# Stress shift of an insulator–metal transition: the assumption of equal stiffness

## Conventions and premises

A nanobeam carries a uniform axial stress $s$, positive in tension. Its side faces are free, it stays straight, and it takes one of two phases, insulator (i) or metal (m).

Stress is force per reference area, the strain $e$ is elongation per reference length, and $v$ is the reference molar volume. The reference state for both phases is the unstressed insulator at the zero-stress transition temperature $T_0$. For any quantity, $\Delta X=X_{\rm m}-X_{\rm i}$. The metal is the high-temperature phase, so the heat $\Delta H$ absorbed per mole on heating through the transition is positive.

There are four premises:

1. The transition takes place in equilibrium at fixed stress, with no surface or interface energy.
2. Each phase $p$ is linearly elastic, with a temperature-independent Young's modulus $E_p$ along the beam and compliance $J_p=1/E_p$.
3. The phases have the same heat capacity and the same constant axial expansion coefficient $\alpha$.
4. The phases have the same compliance, $\Delta J=0$.

We will drop the fourth and keep the other three. Answer each question before reading on.

## Step 1: the slope of the phase boundary

The work done on one mole is $vs\,de$, so the molar energy $u$ and entropy $S$ obey $du=T\,dS+vs\,de$. The Gibbs energy at fixed stress, $g=u-TS-vse$, then obeys

$$dg=-S\,dT-ve\,ds. \tag{1}$$

> **Predict.** Suppose the metal is shorter than the insulator. Does compression raise or lower the switching temperature $T_c$?

By premise 1, $\Delta g=0$ all along the phase boundary, so $-\Delta S\,dT_c-v\,\Delta e\,ds=0$. The heat absorbed is $\Delta H=T_c\,\Delta S$, which gives the uniaxial Clausius–Clapeyron equation

$$\frac{dT_c}{ds}=-\frac{v\,\Delta e}{\Delta S}=-\frac{T_c\,v\,\Delta e}{\Delta H}. \tag{2}$$

A shorter metal has $\Delta e<0$ and a positive slope. Compression therefore lowers $T_c$: the load does positive work when the beam turns metallic.

## Step 2: where equal stiffness enters

> **Predict.** Has premise 4 been used in equation (2)?

It has not, because $\Delta e$ and $\Delta H$ in (2) are the values at the stress and temperature in question. The premise enters when the slope is evaluated with zero-stress values and applied to a loaded beam.

Premises 2 and 3 give each phase the Gibbs energy

$$g_p=g_0(T)+h_p-TS_p^0-vs\left[e_p^0+\alpha(T-T_0)\right]-\tfrac12 vJ_ps^2, \tag{3}$$

where $g_0(T)$ is common to both phases and $h_p$, $S_p^0$ and $e_p^0$ are constants. Differentiating according to (1) gives

$$e_p=e_p^0+\alpha(T-T_0)+J_ps,\qquad S_p=-g_0'(T)+S_p^0+v\alpha s.$$

The common terms cancel between the phases. With $\Delta e_0$ and $\Delta H_0$ for the transition strain and heat at zero stress,

$$\Delta e=\Delta e_0+s\,\Delta J,\qquad \Delta S=\frac{\Delta H_0}{T_0}. \tag{4}$$

Premise 4 removes the term $s\,\Delta J$: both phases stretch equally under load, and their difference in length stays fixed.

> **Predict.** With $\Delta e$ fixed, the right side of (2) still contains $T_c$. Is the boundary an exponential or a straight line?

It is straight. Since $\Delta S$ is constant, $\Delta H$ changes in proportion to $T_c$, and their ratio stays at its zero-stress value:

$$T_c=T_0+k_0s,\qquad k_0=-\frac{T_0\,v\,\Delta e_0}{\Delta H_0}. \tag{5}$$

## Step 3: the first correction

Now let $\Delta J\neq0$.

> **Predict.** Can you correct (5) by replacing $\Delta e_0$ with the loaded value $\Delta e_0+s\,\Delta J$?

That replacement makes the correction twice too large. The transition strain changes progressively as the load is applied, so the slope has to be integrated:

$$T_c=T_0-\frac{v}{\Delta S}\int_0^s\left(\Delta e_0+s'\Delta J\right)ds'.$$

The result is

$$T_c=T_0+k_0s+\delta T,\qquad \delta T=-\frac{T_0\,v\,\Delta J}{2\,\Delta H_0}\,s^2. \tag{6}$$

Equation (3) gives the same answer directly. Coexistence at zero stress fixes $\Delta h=T_0\Delta S=\Delta H_0$, so

$$\Delta g=\Delta H_0-T\,\Delta S-vs\,\Delta e_0-\tfrac12vs^2\Delta J,$$

and setting $\Delta g=0$ returns (6). Of the extra work $vs^2\Delta J$ done by the load during the transition, half goes into the change of stored elastic energy. The other half shifts the balance between the phases.

A further term in $\Delta e$ proportional to $s^2$ would integrate to a term in $s^3$. Thus $\delta T$ is the first correction that a stress-dependent transition strain produces.

For $\Delta e_0\neq0$, define the stress scale $s_*=\Delta e_0/\Delta J$. Then

$$\frac{dT_c}{ds}=k_0\left(1+\frac{s}{s_*}\right),\qquad \frac{\delta T}{k_0s}=\frac{s}{2s_*}. \tag{7}$$

The fractional correction to the slope is twice the fractional correction to the shift.

> **Predict.** If the metal is the stiffer phase, what is the sign of $\delta T$? Does it reverse between tension and compression?

A stiffer metal has $\Delta J<0$, so $\delta T>0$ for either sign of $s$. The elastic term in (3) lowers the Gibbs energy of the softer phase more, and here that extends the range of the insulator.

## Step 4: the size in a compressed beam

Take a model of a VO₂ nanobeam compressed along the rutile $c$ axis, which is the beam axis. All of its parameters are assumed, so the numbers that follow belong to the model and not to the material.

| Assumed parameter | Value |
|---|---|
| $T_0$ | 340 K |
| $\Delta H_0$ | 4 kJ/mol |
| $v$ | 18 cm³/mol |
| Contraction on becoming metallic, $-\Delta e_0$ | 1 % |
| $E_{\rm i}$ | 150 GPa |
| $E_{\rm m}$ | 200 GPa |

These give $\Delta S$ = 11.8 J/(mol K), $k_0$ = 15.3 K/GPa and $s_*$ = 6 GPa.

> **Predict.** Under a compression of 0.8 GPa, does $T_c$ fall by more or by less than the straight line says?

It falls by less. The insulator shortens elastically by 0.533 % and the metal by 0.400 %, so the contraction at the transition shrinks to 0.867 %. Each further increment of load then lowers $T_c$ less than the one before. Equations (6) and (7) give:

| Compression $-s$ (GPa) | Linear shift $k_0s$ (K) | $\delta T$ (K) | $T_c-T_0$ (K) | $\delta T/(k_0s)$ (%) | Slope (K/GPa) |
|---|---|---|---|---|---|
| 0.2 | -3.06 | 0.05 | -3.01 | -1.7 | 14.8 |
| 0.4 | -6.12 | 0.20 | -5.92 | -3.3 | 14.3 |
| 0.8 | -12.24 | 0.82 | -11.42 | -6.7 | 13.3 |

The correction stays below 5 % of the linear shift for compressions below 0.600 GPa.

Equation (2) still holds in the last row. Inserting the loaded values, $T_c$ = 328.6 K, $\Delta e$ = −0.867 % and $\Delta H$ = 3.87 kJ/mol, returns the slope of 13.3 K/GPa.

## Step 5: dependence on the assumed moduli

> **Predict.** Can the correction grow without limit as the metal is made stiffer?

It cannot. Write the ratio in (7) as

$$\frac{\delta T}{k_0s}=\frac12\,\frac{s/E_{\rm i}}{\Delta e_0}\left(\frac{E_{\rm i}}{E_{\rm m}}-1\right).$$

For $E_{\rm m}>E_{\rm i}$ the bracket lies between $-1$ and $0$. The magnitude of the ratio is then less than half the insulator's elastic strain divided by the zero-stress transition strain, both taken as magnitudes. At a compression of 0.8 GPa this bound is 26.7 %, against 6.67 % for the assumed moduli.

Exchanging the two assumed moduli reverses $\Delta J$. The correction at the same load becomes -0.82 K, and $T_c$ falls by more than the straight line says.

The plot below shows $T_c-T_0$ against compression, with $T_0$, $\Delta H_0$, $v$ and $\Delta e_0$ held at their assumed values. All curves start with the same slope, but the one for $E_{\rm i}$ = 150 GPa and $E_{\rm m}$ = 200 GPa bends above the straight line and the one for exchanged moduli bends equally far below it, each departing by 5 % of the linear shift at 0.6 GPa. The top curve is the limit of a rigid metal with the same $E_{\rm i}$ = 150 GPa, which no stiffening of the metal can pass.

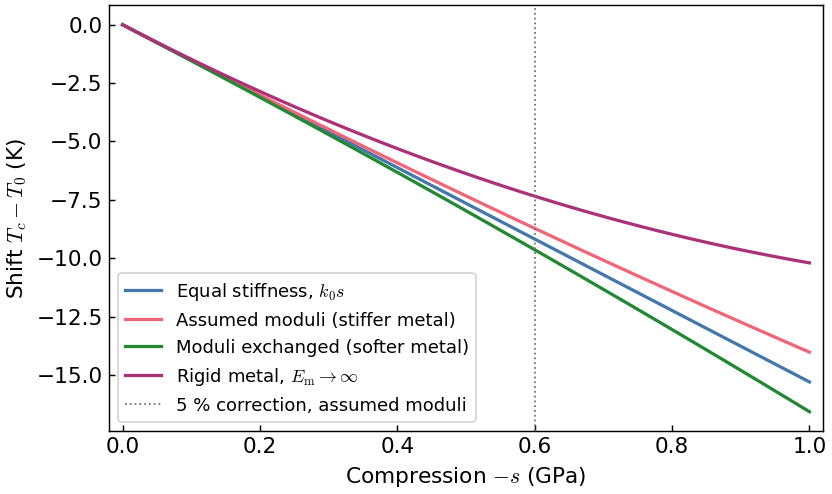

## Step 6: reading the strain from the shift

> **Predict.** You know $T_c$ at zero stress and at one stress $s$, join the two points by a straight line, and solve (5) for the transition strain. Which strain do you obtain?

By (6), the apparent strain is

$$\Delta e_{\rm app}=-\frac{\Delta H_0}{T_0v}\,\frac{T_c-T_0}{s}=\Delta e_0+\tfrac12s\,\Delta J,$$

which is the transition strain at half the load. For the original moduli and a compression of 0.8 GPa, it is −0.933 %. Assuming equal stiffness therefore underestimates the model's zero-stress contraction by 6.67 % of its value.